Student: A monoclinic cell is quoted with two axes a and c in the (010) plane and an angle β between them. But a + c and c generate the same net, and so do infinitely many other pairs. How can a limit in |a|, |c| or β mean anything when those numbers depend on my choice?

Lecturer: We remove the choice first. Take two independent vectors u and v in the Euclidean plane, and let the lattice be all mu + nv with integer m and n. I write |u| for a length, u² for u·u, θ for the angle between u and v, and A = |u||v| sin θ for the cell area. Angles inside expansions are in radians. Two bases of one lattice are related by an integer matrix with an integer inverse, so its determinant is ±1 and both have the same A.

Now order the pair so that |u| ≤ |v|. One pass of the Lagrange-Gauss reduction replaces v by v − qu, where q is the integer nearest to u·v/u², the one of smaller magnitude in a tie. If the new v is shorter than u, swap the two and make another pass. Otherwise stop. Both operations turn a basis into a basis, and when you stop,

|u| ≤ |v| and |u·v| ≤ u²/2.   (1)

A basis that obeys (1) is called reduced.

Student: If I stop. You have not shown that I do. And a rule that takes the best step available could still miss a short vector with large m and n.

Lecturer: Each swap makes the first vector strictly shorter. A disc whose radius is the starting |u| contains finitely many lattice points, so there are finitely many swaps. As for missing a vector, put (1) into the squared length:

|mu + nv|² ≥ m²u² − |mn|u² + n²v² = [(|m| − |n|)² + |mn|]u² + n²(v² − u²).

The square bracket is an integer, and it is at least 1 unless m = n = 0. For n ≠ 0 the right side is therefore at least u² + (v² − u²) = v². For n = 0 the vectors are multiples of u. So |u| is λ₁, the shortest nonzero length, and |v| is λ₂, the smallest radius that holds two independent lattice vectors. These are the two successive minima. They belong to the lattice, and so does sin θ = A/(λ₁λ₂). The sign of v is still free, which lets us take θ ≥ 90° when we quote a cell.

Student: Then dimensional analysis does the rest. The area is invariant and √A is a length, so λ₁ is a constant times √A.

Lecturer: It gives less than that. Up to rotation and reflection a basis is fixed by u², v² and u·v. Three quantities with the dimension of area make one scale and two pure numbers. Define

x = u·v/u², y = A/u², r = |v|/|u|, so that r² = x² + y².   (2)

Here x and y are the components of v along and across u, in units of |u|. Multiplying all lengths by one factor leaves x, y, every q and the number of passes unchanged. Dimensional analysis says λ₁ = √(A/y) for the reduced basis and leaves y undetermined.

The reduction supplies its range. Conditions (1) read r ≥ 1 and |x| ≤ 1/2, so

|cos θ| = |x|/r ≤ 1/(2r) ≤ 1/2.   (3)

The angle lies between 60° and 120°, and hence A ≥ (√3/2)λ₁λ₂. By (2), y² ≥ 1 − 1/4, which is the Hermite bound in the plane:

λ₁² ≤ 2A/√3.   (4)

Equal discs centred on the lattice points avoid overlap up to a diameter λ₁, and there is one disc per cell. The fraction of the plane they then cover is

φ = πλ₁²/(4A) = π/(4y) ≤ π/(2√3) = 0.9069.   (5)

Equality requires r = 1 and |x| = 1/2 together, which is the hexagonal lattice.

Student: So one special lattice reaches the bounds. For a long thin cell they must be poor.

Lecturer: Then keep r in them. By (3), θ differs from 90° by at most

arcsin(1/(2r)) = 1/(2r) + 1/(48r³) + O(r⁻⁵).   (6)

Since y = √(r² − x²), expansion at large r also gives

A/(λ₁λ₂) = √(1 − x²/r²) = 1 − x²/(2r²) + O(r⁻⁴),

φ = (π/(4r))[1 + x²/(2r²) + O(r⁻⁴)].   (7)

An elongated reduced cell approaches a right angle as 1/r, and the remaining obliquity enters the area as 1/r². At fixed area the leading behaviour is λ₁ ≈ √(A/r) and λ₂ ≈ √(Ar). You are right about (4), since λ₁ can fall arbitrarily far below it. But the product λ₁λ₂ stays between A and 2A/√3 at every r, and it tends to A.

Student: The other end is r = 1. A maximum is flat, so I expect the packing to fall off quadratically as I leave the hexagonal lattice.

Lecturer: It falls linearly, because this maximum sits at a corner of the allowed region. Put r = 1 + ρ and |x| = 1/2 − ξ, with ρ and ξ small and not negative. Then y² = 3/4 + 2ρ + ξ + ρ² − ξ², and (5) becomes

φ = (π/(2√3))[1 − 4ρ/3 − 2ξ/3 + terms of second order].

A quadratic dependence appears at the square lattice, r = 1 and x = 0. Near it y² = 1 + 2ρ + ρ² − x², so

φ = (π/4)[1 − ρ + x²/2 + O(ρ², ρx², x⁴)].

There, stretching lowers the packing and tilting at fixed lengths raises it. The two effects balance at ρ ≈ x²/2.

Student: Where does the nearly equilateral regime give way to the elongated one? I want a criterion.

Lecturer: Use the square lattice as the dividing value. At fixed r the packing runs from π/(4r) at x = 0 to π/(2√(4r² − 1)) at |x| = 1/2. The upper value equals π/4 at

r = √5/2 = 1.118.

Below that ratio a suitable angle beats the square. Above it no angle makes up for the elongation. The ratio of the upper value to the lower one is 1/√(1 − 1/(4r²)), which starts at 2/√3 for r = 1 and behaves as 1 + 1/(8r²) for large r.

Student: Now give me numbers. How would I choose a, c and β in the (010) net of an oxide such as β-Ga₂O₃?

Lecturer: We take a model monoclinic oxide, and the numbers will be the model's and not the compound's. Its (010) net is spanned by a and c, with b perpendicular to both. The assumed parameters are |a| = 12 Å, |c| = 6 Å and β = 104°. Write R = |a|/|c|, so that R = 2 here.

With u = c and v = a we get x = R cos β = −0.484. Its magnitude is below 1/2, so the cell is reduced, with λ₁ = |c|, λ₂ = |a| and r = R. The area is 69.9 Å² and y = 1.94. The Hermite bound allows a shortest vector of up to 8.98 Å at that area, against the actual 6 Å.

The net lies on the elongated side of the crossover. The leading term of (7) gives φ = 0.3927, the first correction brings it to 0.4042, and the full expression (5) gives 0.4047. The largest allowed departure from a right angle is 14.32° from the first term of (6), 14.47° from two terms, and 14.48° from the arcsine itself.

Student: But your angle uses up nearly all of that allowance. What happens if I open it a little more?

Lecturer: You reach the boundary x = −1/2. For R > 1 it lies at

cos β* = −1/(2R),   (8)

which gives β* = 104.48° in the model, 0.48° above the assumed angle. The competitor of a is a + c, with

|a + c|² = a² + c² + 2|a||c| cos β = a² + c²(1 + 2x).

At β* the two have equal length. Also c·(2a + c) = c²(1 + 2x) vanishes there, so the net is centred rectangular. The derivative of |a + c| with respect to β is −|a||c| sin β/|a + c|. With δ = β* − β this gives

|a + c| − |a| = |c| δ sin β* + O(δ²).

The linear term is 0.04842 Å in the model, and the full difference is 0.04837 Å. Just beyond β* the difference is negative, and the reduction replaces a by a + c.

Student: So an arbitrarily small change of angle can make the reduced cell jump. That seems a poor way to describe a lattice.

Lecturer: The basis jumps, but its lengths and its obtuse angle are continuous. Just beyond β* take a′ = a + c and c′ = −c, and take b′ = −b to keep the handedness. If ψ is the angle from c to a + c, the new monoclinic angle is β′ = 180° − ψ. From the components, tan ψ = R sin β/(1 + R cos β), so

dψ/dβ = (R² + R cos β)/(R² + 1 + 2R cos β).

At β* this equals 1 − 1/(2R²), and cos ψ = 1/(2R), so that β′ = β* there. Hence

β′ = β* − (1 − 1/(2R²))(β − β*) + O(δ²).

The reduced angle rises with slope 1, peaks at β*, and then falls with a slope of magnitude 0.875 in the model. What jumps with the basis is the indexing. A reciprocal-lattice vector g has the indices h = g·a, k = g·b and l = g·c, so the reflection (h, k, l) becomes (h + l, −k, −l). Two nets on opposite sides of β* can thus have nearly the same reduced parameters while corresponding reflections carry different labels.

Student: You varied the angle. Suppose I hold it and vary the axial ratio.

Lecturer: The pair a, c is reduced, in one order or the other, when |a·c| is at most half the smaller of a² and c². That is the window

2|cos β| ≤ R ≤ 1/(2|cos β|).   (9)

For β = 90° + η with small positive η, its edges are 2η(1 − η²/6 + …) and (1/(2η))(1 + η²/6 + …). The window widens without limit, and the parameter that decides whether a long cell is reduced is the product Rη, with the crossover near 1/2. For β = 120° − ζ with small positive ζ, we have 2|cos β| = cos ζ − √3 sin ζ. To first order the window is then 1 − √3ζ ≤ R ≤ 1 + √3ζ, and it closes on the hexagonal lattice.

At the model's angle it runs from 0.484 to 2.07. You reach its upper edge by stretching |a| to 12.40 Å at fixed |c|, or by shrinking |c| to 5.81 Å at fixed |a|.

Student: And far outside the window? If R grows at a fixed oblique angle, that seems to contradict your claim that long cells become rectangular.

Lecturer: That claim concerns the reduced cell. Let H = |a| sin β be the spacing of the lattice rows parallel to c. Subtracting multiples of c from a leaves H unchanged. If H ≥ |c|, the result cannot be shorter than c, so one pass finishes the reduction. With x = R cos β − q now the reduced value,

λ₁ = |c|, λ₂ = √(H² + x²c²) = H + x²c²/(2H) + O(c⁴/H³).

As R grows, x runs repeatedly through the interval from 1/2 to −1/2, and λ₂ − H stays between 0 and c²/(8H). So λ₂ approaches |a| sin β, the reduced angle approaches 90°, and φ = π/(4R sin β). The model already has H = 11.64 Å, larger than |c|. Its correction term is 0.362 Å, against a full difference λ₂ − H of 0.356 Å and a ceiling of 0.386 Å.

For small R, exchange the roles of the axes. Once R ≤ sin β you have λ₁ = |a| and φ = πR/(4 sin β), and λ₂ approaches |c| sin β as R tends to zero.

Student: Here is a limit that should break the Hermite bound. Keep both lengths and let β approach 180°. The area goes to zero, but my axes are as long as ever.

Lecturer: Then (4) forces some combination of them to become short. With ε = 180° − β it says

λ₁ ≤ √(2|a||c| sin ε/√3),

which vanishes as √ε. We can follow the whole path for R = 2. The quantity R cos β falls from 0 to −2, so q changes when it passes −1/2 and −3/2. From 90° to β* the reduced pair is c, a. From β* to the angle with cos β = −3/4, which is 138.59°, it is c, a + c. No swap occurs in that range, because |a + c| ≥ |a| − |c| = |c|.

After that the subtraction gives w = a + 2c. In Cartesian components c = |c|(1, 0) and a = 2|c|(−cos ε, sin ε), so

w² = 8c²(1 − cos ε) = 16c² sin²(ε/2), w·c = 2c²(1 − cos ε) = w²/4.

The pair c, w is reduced until |w| falls to |c|, at sin(ε/2) = 1/4, or β = 151.04°. Beyond this crossover the pair w, c is reduced, with x = 1/4, and

λ₁ = 4|c| sin(ε/2) = 2|c|ε(1 − ε²/24 + …), φ = π tan(ε/2).

The bound alone forces λ₁ < |c| once sin ε < √3/(2R), that is, beyond β = 154.34°. The actual crossover comes earlier, as it must.

The plot below follows λ₁, λ₂ and the bound (4) along the whole path, with |a| = 12 Å and |c| = 6 Å held fixed. The second minimum belongs in turn to a, a + c and w, with corners at 104.48° and 138.59°, while λ₁ stays at |c| until the swap at 151.04°. There λ₁ comes closest to the bound, and beyond it λ₂ stays at |c| while λ₁ falls to zero almost linearly, well below the bound.

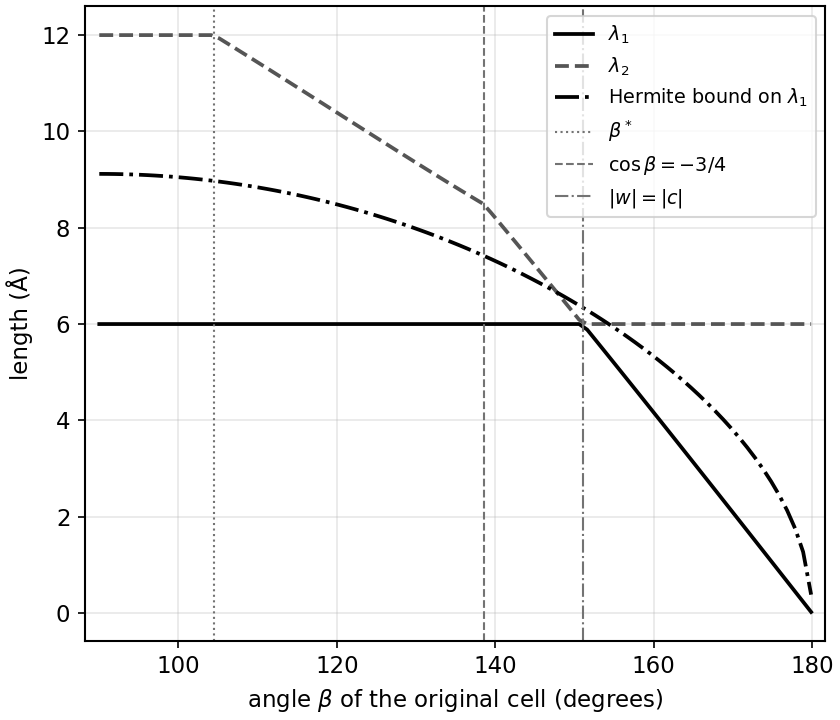

Student: But your λ₁ vanishes as ε and the bound as √ε. So the bound has the wrong exponent for a collapsing cell.

Lecturer: The exponent depends on the arithmetic of the axial ratio. With R = 2, the components of a and 2c along the line of collapse cancel in the limit, which leaves a transverse part of order ε. To prevent such a cancellation, take another family: c = |c|(1, 0) and a = (−τ|c|, H), with τ = (1 + √5)/2. Let H tend to zero. Then tan ε = H/(τ|c|), and A = |c|H is again proportional to ε at leading order.

The vector mc + na has components X = |c|(m − nτ) and Y = nH. Now use

m² − mn − n² = (m − nτ)(m − nτ + n√5).

The left side is an integer. It is nonzero unless m = n = 0, because τ is irrational. For a nonzero vector of length L we have X² ≤ L² and |XY| ≤ L²/2, so

1 ≤ X²/c² + √5|XY|/A ≤ L²[1/c² + √5/(2A)].

Apply this to the shortest vector and combine it with (4):

2A/(√5 + 2H/|c|) ≤ λ₁² ≤ 2A/√3.

Along this family λ₁ stays within constant factors of √A, so the exponent 1/2 is attained. The lower bound on the packing tends to π/(2√5) = 0.702, however flat the original cell becomes.

Student: Then I pay for it in the reduction. A very flat cell could need an enormous number of passes.

Lecturer: The number grows at most logarithmically. Follow y = A/u², which the subtraction leaves unchanged. After the subtraction |x| ≤ 1/2, and a swap turns y into

y′ = A/v² = y/(x² + y²) ≥ y/(1/4 + y²).

For small y the guaranteed gain is a factor 4(1 − 4y² + …). For all y ≤ 1/2 it is at least 2.

The crossover to the final stage is y = 1/2. Suppose a swap occurs with y > 1/2. Then r² > x² + 1/4 ≥ |x|, so in the names used before the swap |u·v|/v² = |x|/r² < 1. The next q is therefore 0 or ±1. The next pass produces either u itself, which is longer than v, or a vector of squared length v² + u²(1 − 2|x|) ≥ v². In both cases it stops.

Let y₀ ≤ 1/2 be the starting value. If j swaps are made from values y ≤ 1/2, the last of them starts from at least 2ʲ⁻¹y₀, so j ≤ log₂(1/y₀). Add at most one further swap and the final pass, and the number of passes N obeys

N ≤ 2 + log₂(1/y₀).   (10)

For y₀ > 1/2, two passes suffice.

Student: Try it on the model with a bad cell. I choose u = 2a + 3c and v = 3a + 5c, whose determinant is 1.

Lecturer: Your vectors have lengths 26.3 Å and 40.9 Å, and they enclose 3.73°. That gives y₀ = 0.101, so (10) allows at most 5 passes.

In the first pass u·v/u² = 1.55, so q = 2. The new vector is −a − c, of length 12.05 Å, and we swap.

In the second pass the ratio is −2.13, so q = −2. The new vector is 2a + 3c + 2(−a − c) = c, and we swap again.

In the third pass the ratio is −0.516, so q = −1. The new vector is −a − c + c = −a. It is longer than c, and we stop.

Reversing its sign makes the angle obtuse and returns λ₁ = |c| = 6 Å, λ₂ = |a| = 12 Å and β = 104°.